PEAK OXIDE FIELD ON A ROUNDED TRENCH-METAL PROTRUSION

A long grounded metal ridge of half-circular cross-section has radius a and carries an oxide coat out to radius b. Far from the ridge, the semiconductor holds a uniform field of magnitude E₀ perpendicular to the flat metal from which the ridge rises. The largest field in the oxide sits on the metal at the crown of the ridge:

E_pk = 4E₀ / [(1 − u) + (ε_ox/ε_s)(1 + u)],  u = (a/b)²

Here ε_ox and ε_s are the permittivities of oxide and semiconductor. Two derivations follow. The first solves for the potential, and the second adds up the fields of surface charges.

1. MODEL AND CONVENTIONS

The ridge runs along z, and nothing depends on z. The flat metal lies in the plane y = 0, and the dielectrics fill y > 0. Polar coordinates r and θ are centred on the ridge axis, with y = r sin θ, so the crown is at θ = π/2. The regions are:

• metal: r < a
• oxide: a < r < b
• semiconductor: r > b

For r > b the flat metal touches the semiconductor directly. All metal surfaces are at potential φ = 0. Both dielectrics are linear, isotropic and uniform. There is no free charge in the oxide, in the semiconductor or at their interface, so local space charge is left out.

The far field points along +y, which means that φ + E₀y tends to zero far away. Reversing the polarity reverses every field vector and leaves all magnitudes unchanged. The field is E = −∇φ. Two abbreviations are used:

m = ε_ox/ε_s
D = (1 − u) + m(1 + u)

These conditions fix the potential uniquely. Suppose two solutions exist, each bounded in every finite region, and call their difference w. It vanishes on the metal and far away. Multiply ∇·(ε∇w) = 0 by w and integrate over the dielectrics out to a large radius Q. The interface terms cancel, because w and ε ∂w/∂r are continuous at r = b. What remains is

∫ ε|∇w|² dA = ∫ ε_s w (∂w/∂r) Q dθ, taken on the arc r = Q.

For r > b, w is a sum of terms sin(nθ)/rⁿ with n ≥ 1. Hence w falls at least as 1/Q and its derivative at least as 1/Q², and the right side vanishes as Q grows. Then ∇w = 0 everywhere, and w = 0 because it vanishes on the metal. Any field that meets all the conditions is therefore the solution.

2. FIRST DERIVATION: MATCHING THE POTENTIAL

Step 1. Choose the form of the potential.

Without free charge, φ obeys Laplace's equation in each region:

(1/r) ∂/∂r (r ∂φ/∂r) + (1/r²) ∂²φ/∂θ² = 0

Both r sin θ and (sin θ)/r satisfy it, and both vanish on the flat metal, where θ = 0 or π. Take

oxide: φ = −A (r − a²/r) sin θ
semiconductor: φ = −(E₀r + B/r) sin θ

The oxide form vanishes at r = a. The semiconductor form has the required far behaviour. The constants A and B remain to be found.

Step 2. Write the field components.

In the oxide:
E_r = A (1 + a²/r²) sin θ
E_θ = A (1 − a²/r²) cos θ

In the semiconductor:
E_r = (E₀ − B/r²) sin θ
E_θ = (E₀ + B/r²) cos θ

Step 3. Match at r = b.

Continuity of φ, after division by b, gives

A(1 − u) = E₀ + B/b²

With no free charge at the interface, εE_r is continuous. Division by ε_s gives

mA(1 + u) = E₀ − B/b²

Both conditions hold for every θ, because sin θ has cancelled. Adding them removes B:

A[(1 − u) + m(1 + u)] = 2E₀, so A = 2E₀/D

Step 4. Locate the maximum in the oxide.

Let s = a²/r², which runs from u at the outer surface to 1 at the metal. Then

|E|² = A²[(1 + s)² sin²θ + (1 − s)² cos²θ]
     = A²[(1 + s)² − 4s cos²θ]

The subtracted term is never negative, so |E| ≤ A(1 + s). This bound is largest at s = 1, and it is reached there at θ = π/2, which is the metal surface at the crown. With A = 2E₀/D,

E_pk = A(1 + 1) = 4E₀/D

This is the stated result.

3. SECOND DERIVATION: ADDING THE FIELDS OF SURFACE CHARGES

This route replaces the metal and the dielectrics by their total charge, free plus polarisation charge, acting in vacuum. A uniform linear dielectric without free charge has no polarisation charge in its volume. The charge near the ridge therefore sits on surfaces.

Step 1. Complete the cylinder.

Extend the ridge and its coat to a full cylinder, with the semiconductor on both sides of y = 0. Let the charge density be odd in y. The potential of these charges is then odd in y, as is −E₀y, so their sum vanishes on y = 0. The upper half of this field thus meets the condition on the flat metal.

Step 2. Find the field of one charge layer.

Consider a cylinder of radius R with surface charge σ sin θ. Build it from two solid cylinders of radius R with uniform charge densities +ρ and −ρ. Their axes are displaced by +δ/2 and −δ/2 along y. In the limit δ → 0 with σ = ρδ held fixed, the charge that does not cancel is the layer σ sin θ.

By Gauss's law, the field inside one solid cylinder is ρ/(2ε₀) times the vector from its axis. Subtracting the two contributions gives a uniform field inside the layer:

E = −σ/(2ε₀) along y, for r < R

Outside, each solid cylinder acts as a line charge ρπR² on its axis. The difference of the two line-charge fields gives, for r > R,

E_x = [σR²/(2ε₀)] · 2xy/r⁴
E_y = [σR²/(2ε₀)] · (y² − x²)/r⁴

Since (2xy)² + (y² − x²)² = r⁴, the magnitude of this outer field for positive σ is σR²/(2ε₀r²), whatever the angle. Its radial component is σR² sin θ/(2ε₀r²).

Step 3. Place two layers.

Put a layer σ_a sin θ at r = a and a layer σ_b sin θ at r = b. Measure them by the field amplitudes

p = σ_a/(2ε₀),  q = σ_b/(2ε₀)

Step 4. Require zero field in the metal.

At every point with r < a, both layers contribute their uniform inner fields. The sum with the applied field must vanish:

E₀ − p − q = 0

Step 5. Apply the polarisation law at the outer surface.

At r = b the inner layer contributes the radial amplitude pu. The outer layer contributes −q just inside and +q just outside. The amplitudes of E_r are therefore

oxide side: F_ox = E₀ + pu − q
semiconductor side: F_s = E₀ + pu + q

The charge at r = b is polarisation charge, given by the difference of the radial polarisations:

σ_b = (ε_ox − ε₀)F_ox − (ε_s − ε₀)F_s

The two amplitudes differ by 2q, so σ_b = ε₀(F_s − F_ox). Equating the two expressions gives

ε_ox F_ox = ε_s F_s

Now insert q = E₀ − p:

F_ox = p(1 + u)
F_s = 2E₀ − p(1 − u)

Division by ε_s yields

mp(1 + u) = 2E₀ − p(1 − u), so p = 2E₀/D

All conditions are now met for every θ, and uniqueness identifies this field as the solution.

Step 6. Read off the peak.

In the oxide, the applied field and the outer layer combine to a uniform field E₀ − q = p along +y. The inner layer adds a field of magnitude pa²/r². The magnitude of a sum cannot exceed the sum of the magnitudes, so

|E| ≤ p(1 + a²/r²) ≤ 2p

At the metal surface on the crown, both parts point along +y and the bound is reached. Hence

E_pk = 2p = 4E₀/D

The charge picture also shows the effect of the permittivity step. From q = E₀ − p,

q = −E₀(1 − m)(1 + u)/D

For ε_ox < ε_s, q is negative. The polarisation charge on the outer surface is then opposite in sign to the charge layer on the metal, and its field inside the coat adds to E₀.

4. WHAT EACH ROUTE ASSUMES

Both routes assume:

• a long straight ridge with concentric metal and oxide surfaces
• flat metal at the ridge potential, touching the semiconductor for r > b
• linear, isotropic and uniform dielectrics
• no free charge in the dielectrics or at their interface
• a uniform far field E₀ perpendicular to the flat metal

The first route enters these premises through Laplace's equation. It imposes zero potential on the metal, and continuity of φ and of εE_r at the oxide surface.  The trial form with a single sin θ is justified afterwards, since it meets every condition and the solution is unique.

The second route enters them through Gauss's law for charge in vacuum and through superposition. It imposes zero field inside the metal and the linear relation between polarisation and field. Continuity of the potential at r = b is not imposed, because a surface layer of finite charge density produces a continuous potential. The choice of two sin θ layers rests on the same uniqueness argument.

5. CONSEQUENCES FOR DESIGN

Thickness. The peak depends on the ratio a/b, so scaling a and b together leaves it unchanged. At fixed E₀ and m,

dE_pk/du = 4E₀(1 − m)/D²

For ε_ox < ε_s this is positive: a coat that is thinner relative to the radius has a higher peak field. As u goes from 0 to 1, E_pk/E₀ rises from 4/(1 + m) to 2/m.

Flat reference. A flat oxide under the same semiconductor field E₀ has the field E₀/m, by continuity of εE. The thin-coat limit 2E₀/m is twice that value.

Equal permittivities. For m = 1 the terms in u cancel in D, and E_pk = 2E₀ for every coat thickness.

Oxide voltage. Integrating E_r along the crown line from a to b gives the voltage across the coat:

V_ox = Ab(1 − u)

The average field there is V_ox/(b − a) = A(1 + a/b). The ratio of the peak to this average equals the ratio of b to the mean radius (a + b)/2. Dividing voltage by thickness therefore understates the peak on a convex ridge.

The peak oxide field is compared with the average field along the crown line, both divided by E₀, as b/a varies at an assumed permittivity ratio m = 0.4. Both start at twice the flat-oxide value and fall as the coat thickens relative to the radius. The average falls faster and drops below the flat-oxide value, while the peak stays above it.

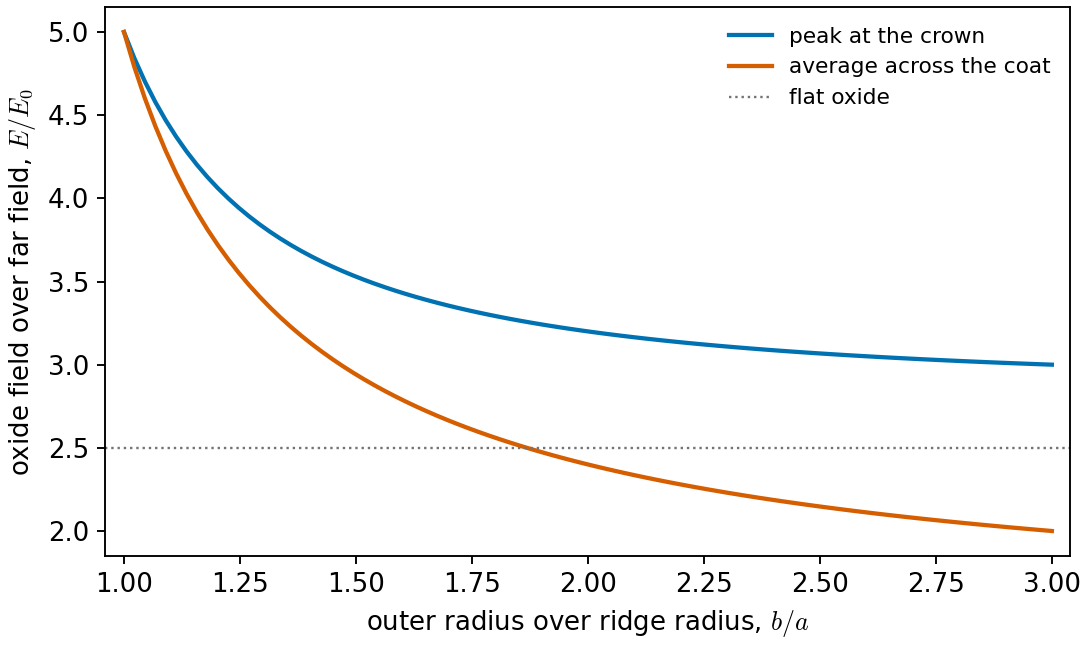

6. WORKED MODEL

The model has the layout of an oxide-coated ridge in a silicon carbide drift region, with a = 300 nm and b = 400 nm. The relative permittivities are assumed to be 4 for the oxide and 10 for the semiconductor. The far field is assumed to be 1.50 MV/cm. The results belong to this model.

First, the geometry and the permittivity ratio:

u = 0.5625
m = 0.400
D = 1.062

The peak factor and the peak field follow:

E_pk/E₀ = 3.76
E_pk = 5.65 MV/cm

A flat oxide under the same far field would carry 3.75 MV/cm. The ridge raises the oxide field above this by the factor 1.51.

The voltage across the coat at the crown is 49.4 V, and the average field there is 4.94 MV/cm. In the semiconductor just above the crown, the field is mA(1 + u) = 1.76 MV/cm.

Changing the outer radius at fixed a gives:

b (nm) | u | E_pk/E₀ | E_pk (MV/cm)
350 | 0.735 | 4.17 | 6.26
400 | 0.562 | 3.76 | 5.65
500 | 0.360 | 3.38 | 5.07

The formula can also be turned into a limit on the semiconductor field. If the oxide field must not exceed E_lim, then

E₀ ≤ E_lim D/4

For an assumed design limit of 4 MV/cm and the original coat, the far field may reach 1.06 MV/cm. The assumed far field of 1.50 MV/cm exceeds this value, so the model ridge does not meet the limit. With a, b and the permittivities unchanged, the far field at the ridge must be reduced by at least the factor 1.41.